# Carlson–Keller duality and optimal truncation in natural orbitals

A normalised $N$-fermion wavefunction, written as a rectangular array, has a singular value decomposition. It shows that reduced density matrices of complementary order share their non-zero eigenvalues. A determinant expansion shows that truncation in natural orbitals has a norm loss bounded by the omitted occupations. For two electrons this truncation gives the largest possible overlap.

## Premises and conventions

- The state $\Psi$ is pure, antisymmetric and normalised. The one-particle space is spanned by a finite orthonormal set of spin orbitals.
- $\Psi(X,Y)$ is the amplitude with $p$ particles in the index string $X$ and the other $N-p$ in $Y$, where $1\le p\le N-1$.
- The $p$-particle reduced density matrix (RDM) has trace one:

$$D_p(X,X')=\sum_Y \Psi(X,Y)\,\Psi^*(X',Y).$$

- Natural spin orbitals $\varphi_k$ are orthonormal eigenvectors of $\gamma=N D_1$. Their occupations are ordered, $n_1\ge n_2\ge\dots\ge 0$, and $\sum_k n_k=N$.

## Step 1: the duality

Let $A$ be the matrix with elements $A_{XY}=\Psi(X,Y)$. Then $D_p=AA^\dagger$. Tracing out $X$ instead gives

$$D_{N-p}(Y,Y')=\sum_X\Psi(X,Y)\Psi^*(X,Y')=(A^\dagger A)^*_{YY'}.$$

It does not matter which $N-p$ particles are kept, because a permutation puts the same sign into $\Psi$ and $\Psi^*$.

Take orthonormal eigenvectors $AA^\dagger u_i=\lambda_i u_i$ with $\lambda_i>0$, and set $v_i=A^\dagger u_i/\sqrt{\lambda_i}$. Then

$$A^\dagger A\,v_i=\frac{A^\dagger(AA^\dagger u_i)}{\sqrt{\lambda_i}}=\lambda_i v_i,\qquad
v_i^\dagger v_j=\frac{u_i^\dagger AA^\dagger u_j}{\sqrt{\lambda_i\lambda_j}}=\delta_{ij}.$$

The map $v_i\mapsto Av_i/\sqrt{\lambda_i}=u_i$ inverts the construction, so the non-zero eigenvalues of $AA^\dagger$ and $A^\dagger A$ agree, multiplicities included. They are real, so the complex conjugation in $D_{N-p}$ leaves them unchanged. Hence **$D_p$ and $D_{N-p}$ have the same non-zero eigenvalues.**

If $AA^\dagger u=0$, then $\|A^\dagger u\|^2=0$. Inserting the complete set of eigenvectors to the left of $A$ therefore leaves the Schmidt decomposition

$$\Psi(X,Y)=\sum_i\sqrt{\lambda_i}\;u_i(X)\,v_i^*(Y).$$

## Step 2: bounds on the lost norm

Choose any $m$ orthonormal spin orbitals, with one-particle projector $Q$, and complete them to a basis. Restricting every particle to this set gives $P\Psi$ with $P=Q^{\otimes N}$. The lost norm is $w_Q=1-\|P\Psi\|^2$.

Expand $\Psi=\sum_I c_I|I\rangle$ in the determinants of this basis, and let $q_I$ be the number of omitted orbitals in determinant $I$. The projector $P$ keeps the determinants with $q_I=0$ and removes the others:

$$w_Q=\sum_{q_I\ge1}|c_I|^2 .$$

The diagonal element of $\gamma$ for an orbital is the total weight of the determinants that contain it. Summed over the omitted orbitals, this is

$$T_Q=N-\mathrm{Tr}(Q\gamma)=\sum_I q_I|c_I|^2 .$$

Every removed determinant has $1\le q_I\le N$, so $w_Q\le T_Q\le N w_Q$, or

$$\frac{T_Q}{N}\le w_Q\le T_Q. \tag{1}$$

For the first $m$ natural spin orbitals, $T_Q=\sum_{k>m}n_k$, and (1) becomes

$$\boxed{\;\frac1N\sum_{k>m}n_k\;\le\; w\;\le\;\sum_{k>m}n_k\;} \tag{2}$$

## Step 3: natural orbitals minimise the omitted occupation

For a general $Q$ of rank $m$, let $q_k=\langle\varphi_k|Q|\varphi_k\rangle$. Then $0\le q_k\le1$, $\sum_k q_k=m$ and $\mathrm{Tr}(Q\gamma)=\sum_k n_kq_k$. The ordering of the $n_k$ gives

$$\sum_{k\le m}n_k-\mathrm{Tr}(Q\gamma)=\sum_{k\le m}n_k(1-q_k)-\sum_{k>m}n_kq_k
\ge n_m\Big(m-\sum_k q_k\Big)=0 .$$

Thus $T_Q\ge\sum_{k>m}n_k$. With the left side of (1), every choice of $m$ orbitals obeys

$$w_Q\ge\frac1N\sum_{k>m}n_k. \tag{3}$$

Together with (2), this shows that the natural-orbital loss is at most $N$ times the smallest loss attainable with $m$ spin orbitals.

## Step 4: two electrons reach the lower bound

For $N=2$ and $p=1$, $A$ is a square matrix with $A^T=-A$. Hence $A^\dagger=-A^*$ and $A^\dagger A=(AA^\dagger)^*$. Take a normalised $u$ with $AA^\dagger u=\lambda u$, where $\lambda>0$ is the largest eigenvalue, and define its partner $\tilde u=Au^*/\sqrt\lambda$. The partner has three properties:

- It has the same eigenvalue: $AA^\dagger\tilde u=A(AA^\dagger u)^*/\sqrt\lambda=\lambda\tilde u$.
- It is normalised: $\tilde u^\dagger\tilde u=(u^*)^\dagger A^\dagger A u^*/\lambda=1$.
- It is orthogonal to $u$: $u^\dagger Au^*=0$, because $A$ is antisymmetric.

Moreover, $A\tilde u^*=AA^*u/\sqrt\lambda=-\sqrt\lambda\,u$. For any $v$ orthogonal to both $u$ and $\tilde u$, antisymmetry gives

$$u^\dagger Av^*=-v^\dagger Au^*=-\sqrt\lambda\,v^\dagger\tilde u=0,\qquad
\tilde u^\dagger Av^*=-v^\dagger A\tilde u^*=\sqrt\lambda\,v^\dagger u=0 .$$

The pair therefore separates from the rest. The remaining block is again antisymmetric, and the step is repeated until that block is zero. The result is

$$\Psi=\sum_i\sqrt{\lambda_i}\,\big[\tilde u_i(1)u_i(2)-u_i(1)\tilde u_i(2)\big]=\sum_i c_i\,|\tilde u_iu_i\rangle,\qquad c_i=\sqrt{2\lambda_i},$$

where $|\tilde u_iu_i\rangle$ is a normalised determinant. Both members of pair $i$ have occupation $2\lambda_i=c_i^2$.

Keep the first $r$ whole pairs, so that $m=2r$. Each omitted pair removes the weight $c_i^2$ and contributes $2c_i^2$ to the omitted occupation:

$$w=\sum_{i>r}c_i^2=\frac12\sum_{k>2r}n_k. \tag{4}$$

This is the lower bound in (3), so no other set of $2r$ spin orbitals loses less. The condition of whole pairs matters. An odd cut $m=2r+1$ through a pair of occupation $n_b$ loses that pair's determinant, and $w$ exceeds half the omitted occupation by $n_b/2$.

The same choice maximises the overlap. For any normalised $\Phi$ built from the kept orbitals, the Cauchy–Schwarz inequality gives

$$|\langle\Phi|\Psi\rangle|=|\langle\Phi|P\Psi\rangle|\le\|P\Psi\|=\sqrt{1-w_Q},$$

with equality for $\Phi=P\Psi/\|P\Psi\|$ when $P\Psi\ne0$. The smallest $w_Q$ therefore gives the largest overlap.

## Step 5: spatial orbitals of a singlet

A two-electron singlet with real coefficients in orthonormal spatial orbitals $\chi_a$ is

$$\Psi=\sum_{ab}C_{ab}\,\chi_a(\mathbf r_1)\chi_b(\mathbf r_2)\,\frac{\alpha\beta-\beta\alpha}{\sqrt2},\qquad C=C^T,\quad \mathrm{Tr}\,C^2=1 .$$

Diagonalising $C$ gives eigenvalues $d_i$ and natural spatial orbitals. Each of these holds one pair, spin up and spin down, with occupation $d_i^2$ per spin orbital and $2d_i^2$ in total. A negative $d_i$ is a phase of its determinant and leaves the weights unchanged. With $|d_1|\ge|d_2|\ge\dots$, keeping $M$ spatial orbitals means $m=2M$, and (4) reads

$$w_M=\sum_{i>M}d_i^2. \tag{5}$$

## Numerical illustration: a model H₂ wavefunction cut to 1, 2 and 4 orbitals

The model has the spatial symmetry of a $^1\Sigma_g^+$ state of H₂ and uses six orthonormal orbitals: $1\sigma_g,2\sigma_g,1\sigma_u,2\sigma_u,\pi_x,\pi_y$. Its coefficients are assumed, so the results belong to the model. Before normalisation the blocks of $C$ are

$$K_g=\begin{pmatrix}1&b_1\\b_1&-b_2\end{pmatrix},\qquad
K_u=\begin{pmatrix}-b_3&b_4\\b_4&-b_5\end{pmatrix},\qquad
K_{\pi_x}=K_{\pi_y}=-b_6,$$

with the assumed values $b_1=$ 0.12, $b_2=$ 0.03, $b_3=$ 0.11, $b_4=$ 0.02, $b_5=$ 0.025 and $b_6=$ 0.06. All blocks are divided by $\mathcal N$, where

$$\mathcal N^2=1+2b_1^2+b_2^2+b_3^2+2b_4^2+b_5^2+2b_6^2 .$$

The eigenvalues of the blocks are

$$d_g^{\pm}=\frac{1-b_2\pm\sqrt{(1+b_2)^2+4b_1^2}}{2\mathcal N},\quad
d_u^{\pm}=\frac{-(b_3+b_5)\pm\sqrt{(b_3-b_5)^2+4b_4^2}}{2\mathcal N},\quad
d_\pi=-\frac{b_6}{\mathcal N}.$$

Ordered by magnitude, they give:

| $i$ | Natural orbital | $d_i$ | Occupation $2d_i^2$ |
|---|---|---|---|
| 1 | $\sigma_g$, from $d_g^+$ | 0.989 | 1.957 |
| 2 | $\sigma_u$, from $d_u^-$ | −0.112 | 0.0249 |
| 3, 4 | $\pi_x,\pi_y$ | −0.0585 each | 0.00685 each |
| 5 | $\sigma_g$, from $d_g^-$ | −0.0427 | 0.00365 |
| 6 | $\sigma_u$, from $d_u^+$ | −0.0200 | 8.02 × 10⁻⁴ |

Cuts after 1, 2 and 4 orbitals leave the degenerate $\pi$ pair whole. For comparison, the last column keeps starting orbitals of the same symmetries: $\{1\sigma_g\}$, then $\{1\sigma_g,1\sigma_u\}$, then these two with $\pi_x,\pi_y$. For such a set $S$ the loss is $1-\sum_{a,b\in S}C_{ab}^2$.

| $M$ | Loss $w_M$ from (5) | Upper bound from (2) | Overlap $\sqrt{1-w_M}$ | Loss in starting orbitals |
|---|---|---|---|---|
| 1 | 0.0216 | 0.0431 | 0.98916 | 0.0480 |
| 2 | 0.00908 | 0.0182 | 0.99545 | 0.0365 |
| 4 | 0.00223 | 0.00445 | 0.99889 | 0.0296 |

At each of the three sizes, the natural orbitals lose less than half the norm lost by the starting orbitals. The gain comes from rotation within the $\sigma_g$ and $\sigma_u$ blocks. The first natural orbital is $\cos\theta\,1\sigma_g+\sin\theta\,2\sigma_g$ with $\tan2\theta=2b_1/(1+b_2)$, which gives $\sin\theta=$ 0.114. By (3), no other set of one, two or four spatial orbitals has a smaller loss for this wavefunction than the corresponding $w_M$.

The lost norm has its minimum at the natural orbital, where the curve touches the lower bound $w_1$. It is plotted for a single kept spatial orbital $\cos\eta\,1\sigma_g+\sin\eta\,2\sigma_g$ against the mixing angle $\eta$, with $b_1$ to $b_6$ fixed at their assumed values. From the starting orbital at $\eta=0$ to the minimum at $\eta=\theta=$ 0.114 rad, the loss falls from 0.0480 to 0.0216.

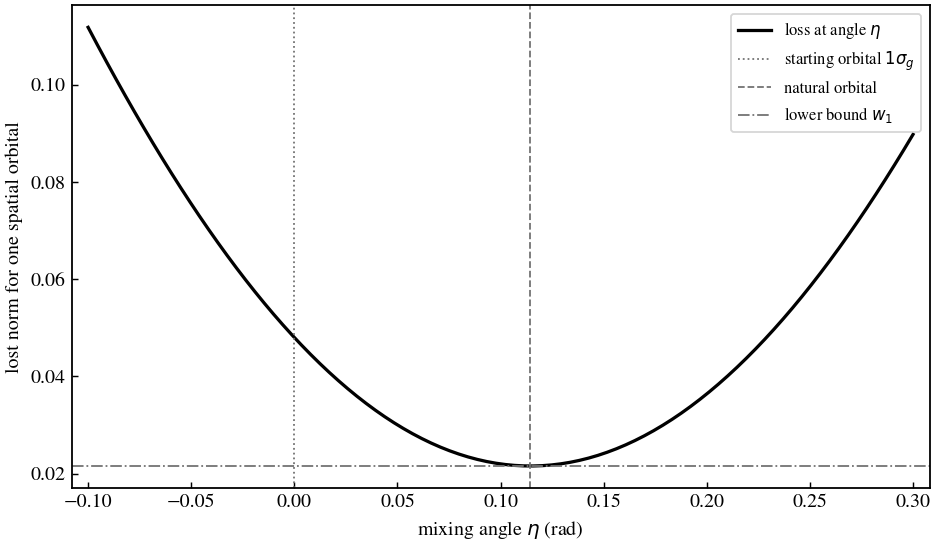

